# Oral examination: one beam, three usable modes

A silicon beam, 700 µm long and clamped at both ends, is to serve as a resonator in its first three bending modes. Each needs a total $Q$ of at least 20 000, and the fundamental must lie above 500 kHz. Only the thickness $h$ is free. The curves come from slender-beam theory with heat flowing across the thickness; $\tau$ is the time in which a temperature difference between the two faces relaxes.

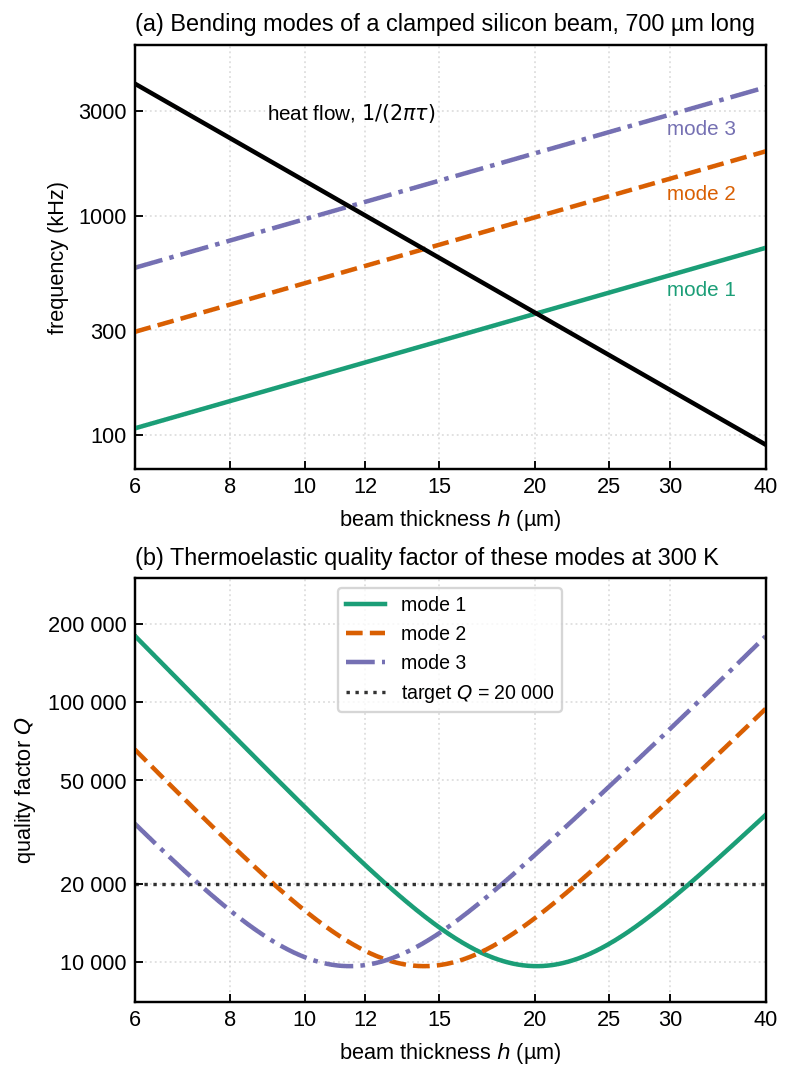

## Finding the window

**Examiner:** Start with thermoelastic loss alone. Propose a thickness.

**Student:** 25 µm. In panel (b), modes 2 and 3 clear the dotted line there. The fundamental is slower, so the beam stays closer to thermal equilibrium and loses even less.

**Examiner:** Go up to panel (a) at 25 µm. Where is the solid green line relative to the black one?

**Student:** Above it, roughly 450 kHz against 230. So the motion already outruns the heat. Slowing it down gives heat more time to cross, and the loss increases. The fundamental is the worst of the three here, and panel (b) shows it under the target.

**Examiner:** When would your argument have held?

**Student:** Where all three modes lie below the black line, at the left edge. There the order of the $Q$ values is reversed.

**Examiner:** Then which modes limit the design?

**Student:** Mode 3 for a thin beam, mode 1 for a thick one. The outermost crossings with the dotted line bound two allowed ranges. The thin range fails on frequency: its fundamental is far below 500 kHz. I need the thick one.

## Choosing the value

**Examiner:** Other losses exist. Suppose that together they would limit each mode to $Q = 100\,000$.

**Student:** Inverse $Q$ values add, so the thermoelastic part must satisfy

$$\frac{1}{Q_\text{th}} \le \frac{1}{20\,000}-\frac{1}{100\,000}=\frac{1}{25\,000}.$$

I move up from the dotted line to 25 000 and follow the rising green branch. It gets there near 35 µm. I would specify 36 µm, where I read about 28 000.

**Examiner:** Does that survive an etching error of 1 µm?

**Student:** Mode frequency grows as $h$ and $\tau$ as $h^2$, so their product grows as $h^3$. Well above the black line, $Q_\text{th}$ follows that product. One micrometre in 36 is 2.8 %, so $Q_\text{th}$ drops by about 8 %, to roughly 26 000. It still passes.

**Examiner:** And if the beam comes out too thick?

**Student:** On this branch the thermoelastic $Q$ of all three modes rises. But I would check the loss into the clamps again, because your 100 000 need not hold for a stiffer beam.